## Edge velocity from a two-facet mask model

**Conventions.** The section through a model metal hard mask has $x$ pointing to the right and $z$ pointing down into the solid. A facet of angle $q$ has the unit normal $\mathbf n(q)=(\sin q,\cos q)$ into the solid and recedes along it at the rate $R(q)>0$, which depends on $q$ alone.

**Model.** At $t=0$ a bevel of angle $q_1=\theta$, with $0<\theta<\pi/2$, meets the flat top, $q_2=0$, at the origin. The mask lies below both planes, so its edge is convex. Let $R_1$ and $R_2$ be the rates of bevel and top. For the orientations between them the model assumes the linear law

$$R(q)=R_2+(R_1-R_2)\,\frac{q}{\theta},\qquad 0\le q\le\theta .$$

**Solution.** The initial surface depth, $\max(0,-x\tan\theta)$, is convex and $R(q)$ is continuous. Hopf's formula for the viscosity solution then gives the surface depth

$$h(x,t)=\max_{0\le q\le\theta}\frac{R(q)\,t-x\sin q}{\cos q}.$$

The solid is therefore the set of points $\mathbf r$ with $\mathbf n(q)\cdot\mathbf r\ge R(q)t$ for every $q$ in the interval. The intermediate normals are combinations of the outer two with non-negative coefficients:

$$\mathbf n(q)=\frac{\sin q\;\mathbf n(\theta)+\sin(\theta-q)\;\mathbf n(0)}{\sin\theta}.$$

Points that satisfy the two outer conditions thus obey $\mathbf n(q)\cdot\mathbf r\ge f(q)t$, where

$$f(q)=\frac{R_1\sin q+R_2\sin(\theta-q)}{\sin\theta}.$$

Since $f''=-f<0$, $f$ is strictly concave. It equals $R(q)$ at both ends of the interval, and $R(q)$ is linear, so $f(q)>R(q)$ in between. The intermediate planes remove nothing further, the edge persists, and

$$h(x,t)=\max\!\left(R_2t,\ \frac{R_1t-x\sin\theta}{\cos\theta}\right).$$

Equating the two branches locates the edge at $x=v_xt$, $z=v_zt$, with

$$v_x=\frac{R_1-R_2\cos\theta}{\sin\theta},\qquad v_z=R_2 .$$

**Numbers.** Take the assumed values $\theta=$ 50°, $R_1=$ 0.30 nm/s and $R_2=$ 0.20 nm/s. Then $v_x=$ 0.224 nm/s and $v_z=$ 0.200 nm/s. After 100 s the edge has moved 22.4 nm to the right, into the mask, and 20 nm down. At $q=\theta/2$ the model rate is 0.250 nm/s, below the value $f(\theta/2)=$ 0.276 nm/s above which that orientation would cut off the edge.

The edge persists because $f(q)>R(q)$ between the two facet angles, and the plot shows both functions for $\theta=$ 50°, $R_1=$ 0.30 nm/s and $R_2=$ 0.20 nm/s. The curves meet only at the two ends, $q=0$ and $q=\theta$; in between, the straight line of the model rate stays below the concave threshold.

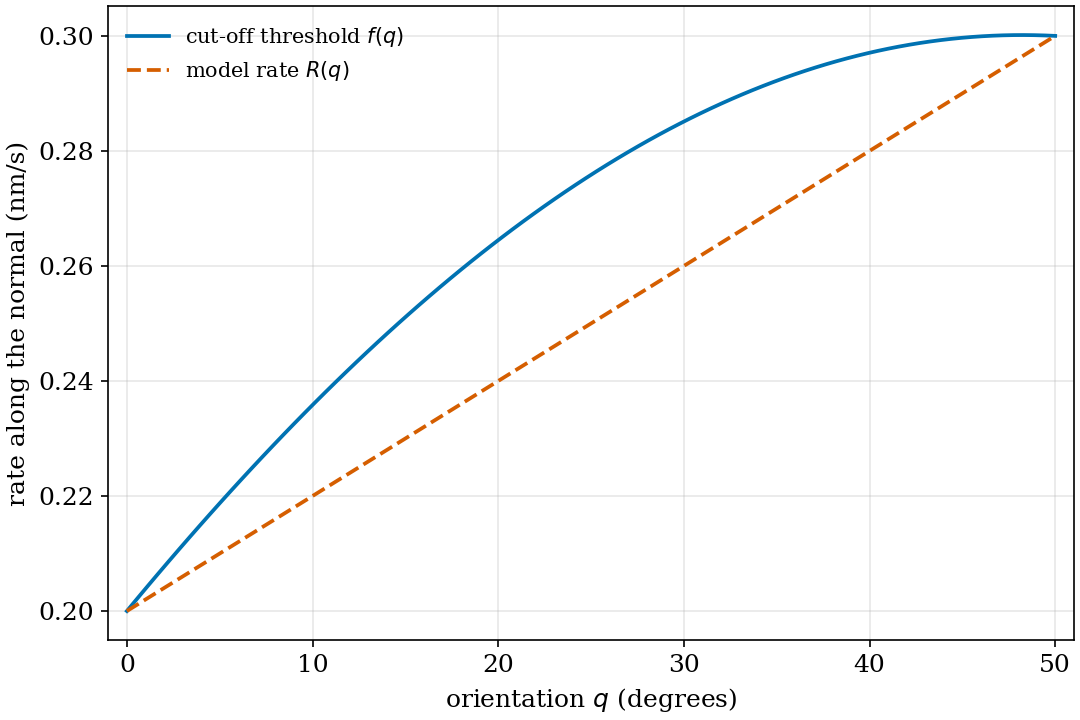

**General statement.** Let an edge persist between facets of angles $q_1$ and $q_2$ with constant rates $R_1$ and $R_2$, and let $\sin(q_1-q_2)\ne0$. The edge lies on both moving planes at all times, so its velocity satisfies

$$v_x\sin q_i+v_z\cos q_i=R_i,\qquad i=1,2 .$$

The determinant of this pair of equations is $\sin(q_1-q_2)$, and the solution is

$$v_x=\frac{R_1\cos q_2-R_2\cos q_1}{\sin(q_1-q_2)},\qquad
v_z=\frac{R_2\sin q_1-R_1\sin q_2}{\sin(q_1-q_2)} .$$

Setting $q_1=\theta$ and $q_2=0$ reproduces both velocity components of the model. The linear law for $R(q)$ secures the persistence of the edge but does not enter its velocity, which depends on the two facet angles and their rates.